\section*{Appendix: Parameters of a nearly ferromagnetic metal from its paramagnon spectrum}

\subsection*{Model and spin response}

Consider a paramagnetic model metal at zero temperature with one parabolic band $E_k=\hbar^2k^2/2m^*$, Fermi wave number $k_F$ and Fermi velocity $v_F=\hbar k_F/m^*$. The spin $g$ factor is 2, and there is no spin--orbit coupling. The density of states at the Fermi level, per spin and per volume, is
\begin{equation}
N=\frac{k_F^2}{2\pi^2\hbar v_F}.
\label{eq:dos}
\end{equation}
A perturbation $h\propto e^{i\mathbf q\cdot\mathbf r-i\omega t}$ shifts the energy of spin $\sigma=\pm1$ by $-\sigma h$ and induces the spin density $n_s=n_\uparrow-n_\downarrow$. By spin symmetry the charge density is unchanged to first order. In the adiabatic local spin-density approximation to time-dependent density functional theory, the exchange-correlation potential adds $-\sigma In_s/2$. Here $I=-2\,\partial^2e_{xc}/\partial n_s^2$ at $n_s=0$, and $e_{xc}$ is the exchange-correlation energy per volume. Thus $n_s=2\chi_0(h+In_s/2)$, and the response defined by $n_s=2\chi h$ is
\begin{equation}
\chi=\frac{\chi_0}{1-I\chi_0},\qquad
\chi_0=\int\!\frac{d^3k}{(2\pi)^3}\,
\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}-\hbar\omega-i0},
\label{eq:dyson}
\end{equation}
with Fermi occupations $f_{\mathbf k}$. The Stoner parameter $a=IN$ is taken in the range $0<a<1$.

Put $x=q/2k_F$, $s=\omega/v_Fq$ and $t=k/k_F$. The angular integration gives
\begin{equation}
\begin{aligned}
\frac{\mathrm{Re}\,\chi_0}{N}&=\frac{G(x-s)+G(x+s)}{4x},\\
G(z)&=\int_0^1 t\ln\left|\frac{t+z}{t-z}\right|dt
=z+\frac{1-z^2}{2}\ln\left|\frac{1+z}{1-z}\right|.
\end{aligned}
\label{eq:real}
\end{equation}
In the imaginary part, energy conservation fixes the component of $\mathbf k$ along $\mathbf q$ at $k_F(s-x)$. For $s>0$ and $x+s<1$, the occupied states with an empty final state fill an annulus of area $4\pi k_F^2xs$ in that plane. Multiplying by $\pi/(2\pi)^3$ and by the Jacobian $m^*/\hbar^2q$ yields
\begin{equation}
\frac{\mathrm{Im}\,\chi_0}{N}=\frac{\pi s}{2}.
\label{eq:imag}
\end{equation}
Since $G(z)=2z-2z^3/3+\dots$, the real part in Eq.~\eqref{eq:real} is $1-x^2/3-s^2+\dots$. We assume $x\ll1$ and $s\ll1$ and keep the leading dependence on each variable:
\begin{equation}
\frac{\chi_0}{N}=1-\frac{q^2}{12k_F^2}+\frac{i\pi\omega}{2v_Fq}.
\label{eq:trunc}
\end{equation}

\subsection*{Paramagnon spectrum}

With $\Delta_q=1-a+aq^2/12k_F^2$, Eq.~\eqref{eq:trunc} gives $1-I\chi_0=\Delta_q(1-i\omega/\Gamma_q)$, where
\begin{equation}
\Gamma_q=\frac{2v_Fq}{\pi a}\left(1-a+\frac{aq^2}{12k_F^2}\right).
\label{eq:gamma}
\end{equation}
Writing Eq.~\eqref{eq:dyson} as $\chi=I^{-1}[(1-I\chi_0)^{-1}-1]$ then shows that
\begin{equation}
\mathrm{Im}\,\chi(q,\omega)=\frac{N}{a\Delta_q}\,\frac{\omega\Gamma_q}{\omega^2+\Gamma_q^2}.
\label{eq:spectrum}
\end{equation}
The frequency derivative is proportional to $\Gamma_q^2-\omega^2$, so the spectrum peaks at $\omega=\Gamma_q$. The peak energy has a linear and a cubic term:
\begin{equation}
\hbar\Gamma_q=c_1q+c_3q^3,\qquad
c_1=\frac{2\hbar v_F}{\pi}\,\frac{1-a}{a},\qquad
c_3=\frac{\hbar v_F}{6\pi k_F^2}.
\label{eq:coeff}
\end{equation}
The two terms are equal at $q=1/\xi$, where $\xi=(c_3/c_1)^{1/2}$ is the correlation length defined by $\Delta_q=(1-a)(1+q^2\xi^2)$. At the critical point $a\to1$, $c_1$ vanishes and $\Gamma_q\propto q^3$.

A static uniform induction $B$ corresponds to $h=\mu_BB$ and produces the magnetization $\mu_Bn_s$, with $\sigma$ labelling the direction of the moment. The dimensionless SI spin susceptibility is therefore
\begin{equation}
\chi_V=2\mu_0\mu_B^2NS,\qquad S=\frac{1}{1-a}.
\label{eq:static}
\end{equation}

\subsection*{Data and inversion}

The data are made for the exercise. They imitate a study of spin fluctuations in fcc Pd, with the one-band model standing in for the metal, and the inferred parameters belong to the model. Table~\ref{tab:data} lists five peak energies. Their errors are independent, with standard deviations $\eta q_i$, where $\eta=0.1$~meV\,nm; the wave numbers are taken as error-free. An independent reading gives $10^4\chi_V=8.6\pm0.2$. The unknowns are $a$, $v_F$ and $k_F$.

\begin{table}[h]
\centering
\caption{Peak energies of $\mathrm{Im}\,\chi$ made for the exercise, and the fitted values.}
\label{tab:data}
\begin{tabular}{ccc}
\hline
$q_i$ (nm$^{-1}$) & $\hbar\Gamma_i$ (meV) & fit (meV)\\
\hline
1.0 & $5.0\pm0.1$ & 4.96\\
2.0 & $10.2\pm0.2$ & 10.33\\
3.0 & $16.7\pm0.3$ & 16.55\\
4.0 & $23.8\pm0.4$ & 24.02\\
5.0 & $33.3\pm0.5$ & 33.17\\
\hline
\end{tabular}
\end{table}

The peak energies leave one combination of the unknowns free: Eq.~\eqref{eq:coeff} is unchanged when $k_F$, $v_F$ and $(1-a)/a$ are multiplied by $\lambda$, $\lambda^2$ and $\lambda^{-2}$, respectively. The susceptibility removes this freedom. Equations~\eqref{eq:dos} and \eqref{eq:coeff} give $N$ from $c_3$, Eq.~\eqref{eq:static} then gives $S$, and $a/(1-a)=S-1$ supplies the rest:
\begin{equation}
\begin{gathered}
N=\frac{1}{12\pi^3c_3},\qquad
S=\frac{6\pi^3c_3\chi_V}{\mu_0\mu_B^2},\qquad
a=1-\frac1S,\qquad I=\frac aN,\\
\hbar v_F=\frac{\pi}{2}c_1(S-1),\qquad
k_F^2=\frac{c_1(S-1)}{12c_3}.
\end{gathered}
\label{eq:inverse}
\end{equation}
For $c_1>0$, $c_3>0$ and $S>1$ this is the unique solution with $0<a<1$.

The variables $y_i=\hbar\Gamma_i/q_i$ and $u_i=q_i^2$ turn Eq.~\eqref{eq:coeff} into the straight line $y=c_1+c_3u$, and every $y_i$ has standard deviation $\eta$. With bars for means over the five points and $D=\sum_i(u_i-\bar u)^2$, least squares gives
\begin{equation}
c_3=\frac1D\sum_i(u_i-\bar u)\,y_i,\qquad c_1=\bar y-c_3\bar u.
\label{eq:fit}
\end{equation}
The results are $c_1=4.89$~meV\,nm and $c_3=0.0699$~meV\,nm$^3$. The squared residuals of $y$, divided by $\eta^2$, sum to 1.3 for three degrees of freedom. Table~\ref{tab:result} gives the parameters that follow from Eq.~\eqref{eq:inverse}.

\subsection*{Propagation of errors}

Because $\sum_i(u_i-\bar u)=0$, the estimates $\bar y$ and $c_3$ are uncorrelated. Equation~\eqref{eq:fit} then implies
\begin{equation}
\mathrm{var}\,c_3=\frac{\eta^2}{D},\qquad
\mathrm{var}\,c_1=\eta^2\left(\frac15+\frac{\bar u^2}{D}\right),\qquad
\mathrm{cov}(c_1,c_3)=-\frac{\eta^2\bar u}{D}.
\label{eq:cov}
\end{equation}
The relative standard deviations of $c_1$, $c_3$ and $\chi_V$ are $r_1=1.5\%$, $r_3=7.4\%$ and $r_\chi=2.3\%$. The correlation coefficient of $c_1$ and $c_3$ is $\rho=-0.79$.

To first order in the errors, any inferred quantity $P$ varies as
\begin{equation}
\delta\ln P=p_1\,\delta\ln c_1+p_3\,\delta\ln c_3+p_\chi\,\delta\ln\chi_V.
\label{eq:linear}
\end{equation}
The coefficients in Table~\ref{tab:result} follow from Eq.~\eqref{eq:inverse} and the definition of $\xi$, using
\begin{equation}
\delta\ln S=\delta\ln c_3+\delta\ln\chi_V,\qquad
\delta\ln(S-1)=\frac{\delta\ln S}{a},\qquad
\delta\ln a=\frac{1-a}{a}\,\delta\ln S.
\end{equation}
Squaring Eq.~\eqref{eq:linear} and averaging, with $\chi_V$ independent of the peak energies, gives
\begin{equation}
\frac{\mathrm{var}\,P}{P^2}=p_1^2r_1^2+p_3^2r_3^2+2\rho\,p_1p_3r_1r_3+p_\chi^2r_\chi^2.
\label{eq:variance}
\end{equation}

\begin{table}[h]
\centering
\caption{Sensitivities and inferred model parameters, with standard deviations from Eq.~\eqref{eq:variance}.}
\label{tab:result}
\begin{tabular}{lcccc}
\hline
$P$ & $p_1$ & $p_3$ & $p_\chi$ & value\\
\hline
$N$ (eV$^{-1}$\,nm$^{-3}$) & $0$ & $-1$ & $0$ & $38.4\pm2.8$\\
$S$ & $0$ & $1$ & $1$ & $16.6\pm1.3$\\
$a$ & $0$ & $(1-a)/a$ & $(1-a)/a$ & $0.940\pm0.005$\\
$I$ (meV\,nm$^3$) & $0$ & $1/a$ & $(1-a)/a$ & $24.5\pm1.9$\\
$\hbar v_F$ (meV\,nm) & $1$ & $1/a$ & $1/a$ & $119.6\pm8.6$\\
$k_F$ (nm$^{-1}$) & $1/2$ & $(1-a)/(2a)$ & $1/(2a)$ & $9.53\pm0.13$\\
$\xi$ (nm) & $-1/2$ & $1/2$ & $0$ & $0.120\pm0.005$\\
\hline
\end{tabular}
\end{table}

The error of $c_3$ dominates the uncertainty of $S$, which is $7.8\%$. The relative error of $c_3$ enters that of $a$ with the factor $(1-a)/a=0.064$and that of $k_F$ with half this factor. With the errors of $c_1$, $c_3$ and $\chi_V$ all included, $a$ and $k_F$ are determined to $0.50\%$ and $1.4\%$. For $v_F$ the negative covariance lowers the uncertainty from $8.4\%$ to $7.2\%$.

The local exponent of the dispersion is
\begin{equation}
\frac{d\ln\Gamma_q}{d\ln q}=1+\frac{2q^2\xi^2}{1+q^2\xi^2}.
\end{equation}
It reaches 1.53 at the largest wave number, where $q\xi=0.60$. The data thus lie on the linear side of the crossover to the critical exponent 3.

Compared with the linear term $c_1q$ alone, the five peak energies in the figure show an excess that grows with $q$ and follows the fit of Eq.~\eqref{eq:coeff}, with $c_1=4.89$~meV\,nm and $c_3=0.0699$~meV\,nm$^3$. The cubic term supplies only $26\%$ of the fitted energy at $q_5$. It overtakes the linear term at $q=1/\xi=8.4$~nm$^{-1}$, beyond the data, where the curves are an extrapolation of the truncated model.

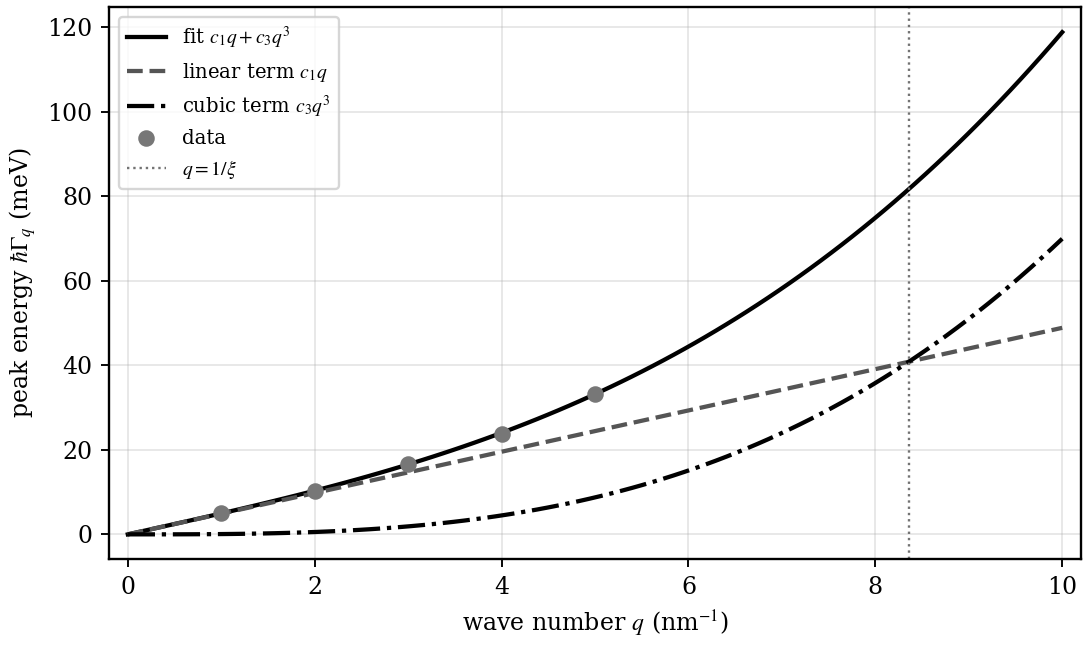

\subsection*{Effect of the truncation}

At the fitted peak for $q_5$, the expansion variables are $x=0.26$ and $s=0.055$. To find the error caused by Eq.~\eqref{eq:trunc}, insert the inferred parameters into the unexpanded Eqs.~\eqref{eq:dyson}--\eqref{eq:imag} and maximize $\mathrm{Im}\,\chi$ numerically at each $q_i$. Relative to Eq.~\eqref{eq:gamma}, the peak moves by $-2.6\%$ at $q_1$ and by $-3.3\%$ at $q_5$. Passing the five shifted peaks and the unchanged $\chi_V$ through Eqs.~\eqref{eq:fit} and \eqref{eq:inverse} changes $S$ by $-5.4\%$, $v_F$ by $-8.2\%$ and $k_F$ by $-1.5\%$. These systematic shifts are separate from the standard deviations in Table~\ref{tab:result}, which take Eq.~\eqref{eq:trunc} as a premise.